Question: Why does a Fermi sea break the area law by a logarithm, and what does a gate change in graphene?

I keep meeting three statements about the ground state of free fermions. A block of L sites of a chain has the entanglement entropy S = (1/3) ln(2L sin k_F) + 0.495 per spin species. In d dimensions S grows as L^(d−1) ln L, with a coefficient given by a double surface integral (the Widom formula). And to leading order S is π²/3 times the variance of the particle number in the block.

How do these follow from a Slater determinant, and where do the numerical factors come from? Undoped graphene is gapless too, so does it have the logarithm, or does it have to be gated first?

Answer

All three statements follow from the spectrum of the correlation matrix restricted to the block. To leading order the entanglement levels ε = ln((1 − ν)/ν), formed from its eigenvalues ν, have a constant density proportional to ln L. In a chain the coefficient is proportional to the number of pairs made of a boundary point and a Fermi point. For d > 1 this count becomes an integral over the boundary and the Fermi surface, weighted by the absolute cosine of the angle between their normals. Undoped graphene has no Fermi line and obeys an area law, while gated graphene has the logarithm.

1. Premises and conventions

The fermions do not interact, the Hamiltonian is translation invariant, and the temperature is zero. The state is the Slater determinant in which the orbitals with wave vector k in a set Γ, the Fermi sea, are filled. Until section 6 there is one band and one spin species. Independent species add their entropies and their number variances.

The entanglement is that between the modes in a spatial region A and the remaining modes. With ρ_A the reduced state of A and N_A its particle number,

S = −Tr ρ_A ln ρ_A,   V = var(N_A) = ⟨N_A²⟩ − ⟨N_A⟩².

Logarithms are natural, so S is in nats. On a lattice, lengths are counted in lattice spacings unless a unit is given. The size L of A grows at fixed Γ, and ≃ means that the ratio of the two sides tends to 1. Changing the unit of length inside ln L adds a term proportional to the boundary area and leaves the coefficient of the logarithm unchanged.

2. From the many-body state to one matrix

Let c_x annihilate a fermion on site x. The correlation matrix is

C_xy = ⟨c_y† c_x⟩ = ∫_Γ dᵈk/(2π)ᵈ exp(ik·(x − y)).   (1)

It is the projector on the filled orbitals, so C² = C. Let Π project on the sites of A, and let C_A be the block ΠCΠ. Its eigenvalues ν_j lie in [0, 1].

The eigenvectors of C_A define fermion modes b_j in A with ⟨b_i† b_j⟩ = ν_j δ_ij. By Wick's theorem, every expectation value in A is a sum of products of these pair correlations. The state in which each mode j is filled independently with probability ν_j also obeys Wick's theorem and has the same pair correlations. The two states therefore agree on all operators in A, and this product state is ρ_A.

Entropies and variances of independent modes add:

S = Tr h(C_A),   h(ν) = −ν ln ν − (1 − ν) ln(1 − ν),
V = Tr v(C_A),   v(ν) = ν(1 − ν).   (2)

From C² = C, the matrix X = C_A − C_A² has the diagonal elements

X_xx = Σ_(y∉A) |C_xy|²,   and V = Σ_(x∈A) X_xx.   (3)

Define the entanglement levels ε by ν = 1/(1 + e^ε), so that ρ_A ∝ exp(−Σ ε_j b_j† b_j). In this variable

h = ln(1 + e^(−ε)) + ε/(1 + e^ε),   v = 1/(4 cosh²(ε/2)).

Both functions are even in ε. Expanding in powers of e^(−ε) shows that each of the two terms of h integrates over ε > 0 to 1 − 1/4 + 1/9 − … = π²/12. Also v = −dν/dε, and ν falls from 1 to 0 along the real line. Over the whole line, then,

∫ h dε = π²/3,   ∫ v dε = 1.   (4)

A constant density of levels thus gives S/V = π²/3. The next step is to find that density.

3. The chain

Take Γ = [−k_F, k_F] with 0 < k_F < π, and let A be L consecutive sites. The filling is n = k_F/π, and (1) gives

C_xy = sin(k_F(x − y))/(π(x − y)),   C_xx = n.

The eigenvalues of C_A are the zeros of D(z) = det(z − C_A). This is a Toeplitz determinant: its entries depend on x − y and are the Fourier coefficients of a function of k, called the symbol. The symbol equals z − 1 inside Γ and z outside. Its two jumps are described by the exponents ±β, with

β = (1/(2πi)) ln(z/(z − 1)).

For z outside [0, 1], the principal logarithm gives |Re β| < 1/2. The Fisher–Hartwig theorem for a nonvanishing symbol with jumps holds under this condition, uniformly on closed contours that avoid [0, 1]. With ℓ = 2L sin k_F it states

ln D = L[n ln(z − 1) + (1 − n) ln z] + Φ(β) + o(1),
Φ(β) = −2β² ln ℓ + 2 ln[G(1 + β) G(1 − β)].   (5)

Here o(1) vanishes as L → ∞, and G is the Barnes function. Its logarithmic derivative is expressed through the digamma function ψ, which gives

Φ′(β) = −4β ln ℓ + 2β[ψ(1 + β) + ψ(1 − β) − 2].   (6)

Let f be analytic near [0, 1], with f(0) = f(1) = 0. By the residue theorem,

Tr f(C_A) = (1/(2πi)) ∮ f(z) (d ln D/dz) dz,

with the contour running anticlockwise around [0, 1]. The term of (5) proportional to L produces simple poles at z = 0 and z = 1. There f vanishes, so no term proportional to the length of the block survives.

For the term Φ, shrink the contour onto the cut [0, 1]. The values on its two sides are complex conjugates, so the integral becomes (1/π) ∫ f Im(dΦ/dε) dε, evaluated on the upper side. At z = ν + i0 we have ln(z − 1) = ln(1 − ν) + iπ, and hence

β = −1/2 + iy,   y = ε/(2π).

Since dβ/dε = i/(2π), the weight multiplying f is Re Φ′/(2π²). The recurrence of the digamma function gives ψ(1 − β) = ψ(1/2 − iy) − 1/β. The square bracket in (6) is therefore 2 Re ψ(1/2 + iy) − 1/β − 2. Using Re β = −1/2,

Re Φ′ = 2 ln ℓ − 2 Re ψ(1/2 + iy) − 2 + 2.

The result is

Tr f(C_A) = ∫ f Λ(ε) dε + o(1),
Λ(ε) = [ln ℓ − Re ψ(1/2 + iε/(2π))]/π².   (7)

In the sense of this integral, Λ is the density of entanglement levels. The part of it that grows with L is independent of ε.

The function h has branch points at ν = 0 and ν = 1. I take as a premise that (7) extends to it, that is, that the limit L → ∞ may be interchanged with the approximation of h by analytic functions. Then (4) and (7) give

S = (1/3) ln(2L sin k_F) + Υ + o(1),   (8)

Υ = −(1/π²) ∫ h(ε) Re ψ(1/2 + iε/(2π)) dε = 0.49502,

where the last integral is evaluated numerically.

The variance can be read off from (5) at large z. There β ≈ 1/(2πiz), and ψ(1) = −γ, with γ Euler's constant, gives Φ ≈ −2β²(ln ℓ + 1 + γ). The coefficient of 1/z² on the right of (5) is thus −nL/2 + (ln ℓ + 1 + γ)/(2π²). On the left it is −Tr C_A²/2. Since Tr C_A = nL,

V = [ln(2L sin k_F) + 1 + γ]/π² + o(1).   (9)

The difference S − (π²/3)V tends to the constant Υ − (1 + γ)/3 = −0.0307, while S and V both diverge. Their ratio therefore tends to π²/3.

As a check of the premise, diagonalising C_A for L = 12 and k_F = π/3 gives S = 1.506 and V = 0.4671. Equations (8) and (9) give 1.506 and 0.4672.

If Γ consists of several intervals with m end points in all, each jump contributes −β² ln L to the Fisher–Hartwig formula. The term −2β² ln L becomes −mβ² ln L, and the same steps give

S = (m/6) ln L + O(1),   V = (m/(2π²)) ln L + O(1),   (10)

where O(1) stays bounded as L grows. Each of the two ends of the block forms a pair with each of the m Fermi points. Each pair contributes (1/12) ln L to S.

4. Flat boundaries in d dimensions

Take a hypercubic lattice that is infinite in one direction and periodic, with period W, in the other d − 1. Let A be a slab of thickness L whose faces are perpendicular to the infinite direction. Assume a smooth Fermi surface ∂Γ, and take L → ∞ first and W → ∞ afterwards.

Both C and Π commute with translations along the faces. The matrix C_A therefore splits into blocks labelled by the transverse wave vector q. Each block describes a chain whose Fermi sea is the intersection of Γ with the line of fixed q. If that line crosses the Fermi surface m(q) times, (10) gives

S ≃ (ln L/6) Σ_q m(q) ≃ (ln L/6) W^(d−1) ∫ m(q) d^(d−1)q/(2π)^(d−1).

Let n_x be the unit normal of a face and n_k that of the Fermi surface. A surface element dS_k projects onto an area |n_x·n_k| dS_k in the space of q. The projection of the whole Fermi surface covers each q just m(q) times, so

∫ m(q) d^(d−1)q = ∮ |n_x·n_k| dS_k.

Each of the two faces has the area W^(d−1). Writing W^(d−1) as half the integral over the boundary ∂A turns 1/6 into 1/12:

S ≃ [ln L/(12 (2π)^(d−1))] ∫_∂A dS_x ∮_∂Γ dS_k |n_x·n_k|.   (11)

Every chain with Fermi points has S ≃ (π²/3)V, so the slab has this ratio too.

5. Curved boundaries

Now take fermions in continuous space with d ≥ 2. Let A = LΩ be a fixed bounded region Ω with smooth boundary, enlarged by the factor L. Let Γ be bounded and convex, with a smooth surface of positive Gaussian curvature K. The sums in (3) become integrals, and with r = x − y,

V = ∫ |C(r)|² Y(r) dᵈr.   (12)

Here Y(r) is the volume of the points x in A for which x − r lies outside A.

For |r| small compared with L, these points form a layer of thickness |r·n_x| on the part of the boundary where r·n_x has one particular sign. The integral of r·n_x over a closed surface is zero, so that part carries half of the integral of |r·n_x|:

Y(r) = (1/2) ∮_∂A |r·n_x| dS_x + O(L^(d−2) |r|²).

To find C(r) at large distance, write r = Ru with u a unit vector. The divergence theorem turns (1) into

C(r) = [1/(iR (2π)ᵈ)] ∮_∂Γ (u·n_k) exp(iR k·u) dS_k.

The phase is stationary at the two points where n_k = ±u, with curvatures K₊ and K₋. By the method of stationary phase, each contributes to the surface integral a term of modulus (2π/R)^((d−1)/2)/√K. Hence

|C(r)|² = (2πR)^(−(d+1)) (1/K₊ + 1/K₋) + cross term + O(R^(−d−2)).

Insert both expansions in (12), with dᵈr = R^(d−1) dR dω and dω the element of solid angle. The powers of R combine to R^(d−1) · R^(−d−1) · R = 1/R. The radial integral, from a fixed length R₀ up to L, therefore gives ln L.

Each of the other pieces is at most of order L^(d−1):

• For R < R₀, Y is at most a constant times the boundary area, and C is bounded.
• For R > L, Y is at most the volume of A, of order Lᵈ, and the remaining integral of dR/R² is 1/L.
• The cross term oscillates in R with a wave number equal to the width of Γ along u, so its integral with dR/R stays bounded.
• The correction to |C|² gives a convergent integral of dR/R². The correction to Y gives L^(d−2) times an interval of length L.

For the angular integral, the definition of Gaussian curvature gives dω = K dS_k. Each of the terms 1/K₊ and 1/K₋ thus becomes an integral over the whole Fermi surface, and the resulting factor 2 cancels the 1/2 in Y. Rescaling ∂A to ∂Ω supplies L^(d−1):

V ≃ J L^(d−1) ln L/(2π)^(d+1),
J = ∮_∂Ω dS_x ∮_∂Γ dS_k |n_x·n_k|.   (13)

To pass from V to S, I use the Widom–Sobolev theorem in the form due to Leschke, Sobolev and Spitzer. It requires bounded Ω and Γ with smooth boundaries, and a function f that is smooth inside (0, 1) and vanishes like a positive power at both ends, the entropy function h being admitted. The part of the theorem needed here is that the level density is flat to leading order:

Tr f(C_A) ≃ B L^(d−1) ln L ∫ f dε,

with a constant B that does not depend on f.

Choosing f = v and comparing with (4) and (13) fixes B = J/(2π)^(d+1). Choosing f = h then multiplies the result by π²/3. Since (π²/3)/(2π)² = 1/12,

S ≃ [L^(d−1) ln L/(12 (2π)^(d−1))] ∮_∂Ω dS_x ∮_∂Γ dS_k |n_x·n_k|,
S ≃ (π²/3) var(N_A).   (14)

This is the Widom formula. Its coefficient agrees with (11), which was obtained from chains without the Widom–Sobolev theorem.

For a circular Fermi line in d = 2, the inner integral is k_F ∫ |cos φ| dφ over a full turn. This equals 4k_F for every direction of n_x. For g independent species and a region of perimeter P,

S ≃ (g k_F P/(6π)) ln L.   (15)

6. Graphene: two bands

Model graphene as a honeycomb lattice with lattice constant a, nearest-neighbour hopping t > 0 and two spin species. The gate is modelled as setting the chemical potential μ = ηt, with η = 0 for the undoped sheet and 0 < η < 1 for the gated one.

Let q and k be the Bloch phases along two primitive vectors at an angle π/3 to each other. The Bloch Hamiltonian is a two-by-two matrix in the sublattice index. Its diagonal is zero, and its off-diagonal elements are −tΔ and its complex conjugate, where

Δ = 1 + e^(iq) + e^(ik).

For |q| ≤ π put w = 2 cos(q/2), so that 1 + e^(iq) = w e^(iq/2). The band energies are ±t|Δ|, with

|Δ|² = (w − 1)² + 4w cos²((k − q/2)/2).   (16)

They vanish at the two Dirac points, q = ±2π/3 and k − q/2 = π. The wave-vector components along and across the first primitive vector are q/a and 2(k − q/2)/(√3 a). Expanding (16) then gives |Δ| ≈ (√3/2)aκ at a small distance κ from a Dirac point. For small η the Fermi line consists of two circles of radius

k_F = 2η/(√3 a).   (17)

Write Δ = |Δ|e^(iθ). The lower and upper bands have the eigenvectors (e^(iθ), 1)/√2 and (e^(iθ), −1)/√2. With these as the columns of a unitary matrix U, the correlation matrix in momentum space is

C = U C₀ U†,   C₀ = diag(1, χ),

where χ is 1 if t|Δ| < μ and 0 otherwise. Section 2 applies unchanged, with x labelling both cell and sublattice. Section 3 applies to C₀, so it remains to find the effect of U.

Roll the sheet into an infinite cylinder of circumference W = Ma along the first primitive vector, which is a zigzag direction. Let A be a ring of L rows of cells. As in section 4, the problem splits into chains, with q = 2πj/M for integer j. Take M not divisible by 3. Then no chain passes through a Dirac point, and U is a smooth periodic function of k on each chain.

Such a U leaves the coefficient of ln L unchanged. To prove this, put Q = ΠC(1 − Π). Then QQ† = X, so the singular values of Q are

σ = √(ν(1 − ν)) = 1/(2 cosh(ε/2)).

From dh/dε = −εv and dσ/dε = −v sinh(ε/2), we get

dh/dσ = ε/sinh(ε/2),

which lies between 0 and 2. Mirsky's inequality bounds the summed absolute differences of the ordered singular values of two operators by the trace norm ‖·‖₁ of their difference. Let Q₀ and S₀ belong to C₀. Since UQ₀U† has the same singular values as Q₀,

|S − S₀| ≤ 2‖Q − UQ₀U†‖₁.

With Π′ = UΠU†, the difference is

Q − UQ₀U† = (Π − Π′)C(1 − Π) + Π′C(Π′ − Π).

Projectors do not increase the trace norm, so this has a trace norm of at most 2‖Π − Π′‖₁ = 2‖ΠU − UΠ‖₁.

Now expand U as a sum of translations by r cells, with two-by-two Fourier coefficients U_r. A translation by r carries at most 2|r| cells across the two ends of the block. Its commutator with Π therefore has at most 2|r| nonzero singular values, each equal to 1. Collecting the factors,

|S − S₀| ≤ 8 Σ_r |r| ‖U_r‖₁.   (18)

The sum converges because U is smooth, and it does not depend on L. The same argument bounds the change of V = Σσ², because the slope 2σ is at most 1.

Gated sheet. In C₀ the full band has all ν = 1 and contributes nothing. By (16), the upper band of a chain runs from t|w − 1| to t(w + 1). The chain has two Fermi points when |w − 1| < η, and an empty upper band otherwise. The condition reads

q₋ < |q| < q₊,   q₋ = 2 arccos((1 + η)/2),   q₊ = 2 arccos((1 − η)/2).

Let M_F be the number of allowed q in these two windows. Equations (10) and (18), with both spins, give

S = (2M_F/3) ln L + O(1),   V = (2M_F/π²) ln L + O(1).   (19)

For large M, M_F ≃ M(q₊ − q₋)/π. For small η, q₊ − q₋ ≈ 4η/√3 = 2k_F a, so M_F ≈ 2k_F W/π and

S ≈ (4k_F W/(3π)) ln L.   (20)

This is (15) with W = P/2, for the two edges of the ring, and g = 4, for two spins and two valleys. The added electron density is n_e = gπk_F²/(2π)² = k_F²/π. At small η the coefficient of the logarithm therefore grows as the square root of the density induced by the gate.

Undoped sheet. At η = 0 we have χ = 0 and S₀ = 0 on every chain. By (18), the entropy of the ring stays bounded as L → ∞.

7. The area law of the undoped sheet

The bound (18) is not uniform in q near a Dirac point, so the proportionality of S to the perimeter needs its own proof. Take the infinite undoped sheet and a region A = LΩ with smooth boundary and perimeter P.

In momentum space C has the diagonal elements 1/2 and the off-diagonal elements e^(±iθ)/2. It is bounded, and it is smooth away from the Dirac points. Near them its derivatives of order p are at most a constant times κ^(−p).

To estimate its Fourier transform at distance R, cut out discs of radius 1/R around the Dirac points with a smooth cutoff. The discs contribute at most a constant times their area, of order 1/R². In the remainder, integrate by parts three times. This gives R^(−3) times an integral of κ dκ/κ³ starting at κ = 1/R, which is again of order 1/R². Hence

|C_xy| ≤ const/R².

The square falls as R^(−4), whereas a Fermi line gave R^(−3) in section 5. For a site x at distance δ from the nearest site outside A, (3) yields

X_xx ≤ const ∫_δ^∞ R dR/R⁴ = const/(2δ²).

The ratio h/v^(3/4) is continuous on (0, 1) and tends to zero at both ends, so it has a finite maximum c₁. Each X_xx is a weighted mean of the eigenvalues of X, and the power 3/4 is concave. Jensen's inequality then gives

S ≤ c₁ Tr X^(3/4) ≤ c₁ Σ_(x∈A) (X_xx)^(3/4).

A layer of unit thickness at depth δ contains at most a constant times P sites. Summing over the layers,

S ≤ const · P Σ_(δ≥1) δ^(−3/2).   (21)

The series converges, so S/P is bounded independently of L.

For a lower bound, −ln ν ≥ 1 − ν gives v ≤ h/2, and so V ≤ S/2. By (3), V is at least the sum of |C_xy|² over the bonds cut by the boundary. This element is the same on all bonds by symmetry, and it is nonzero because the hopping energy of the filled lower band is negative. The number of cut bonds is proportional to P. Thus S lies between two positive constants times P: the undoped sheet obeys an area law with no logarithmic factor.

8. Numerical illustration

Take the assumed model parameters t = 3 eV and a = 0.25 nm; the results below belong to this model. Let the cylinder have M = 4000 cells around it, so that W = 1000 nm, and let the gate set μ = 0.3 eV.

Then η = 0.10. Equation (17) gives k_F = 0.462 nm⁻¹, corresponding to n_e = 6.79 × 10¹² cm⁻². The Widom formula in the form (20) predicts

S/ln L → 196.0.

On the lattice the windows are bounded by q₋ = 1.977 and q₊ = 2.208, and they contain M_F = 294 chains per spin. Equation (19) gives

S/ln L → 196.0,   V/ln L → 59.6.

The lattice count and the Widom formula agree to better than one percent.

The coefficient of ln L starts from zero in the undoped sheet and at first grows linearly as the gate raises μ, shown here for the same cylinder with M = 4000 and t = 3 eV. The lattice count (19) follows the Widom form (20) at small μ and rises above it as μ approaches t, where the Fermi line no longer consists of two small circles.

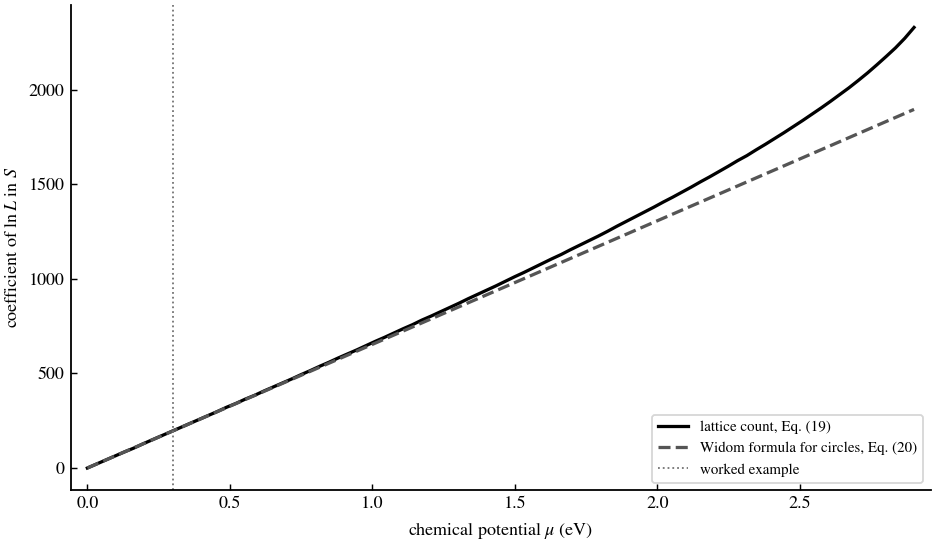

Averaged over many doublings of the ring's length L, each doubling adds 136 nats to the entropy of the gated sheet and 41.3 to its number variance, although the boundary keeps the same length. At μ = 0 the same cylinder has M_F = 0, and both averages are zero.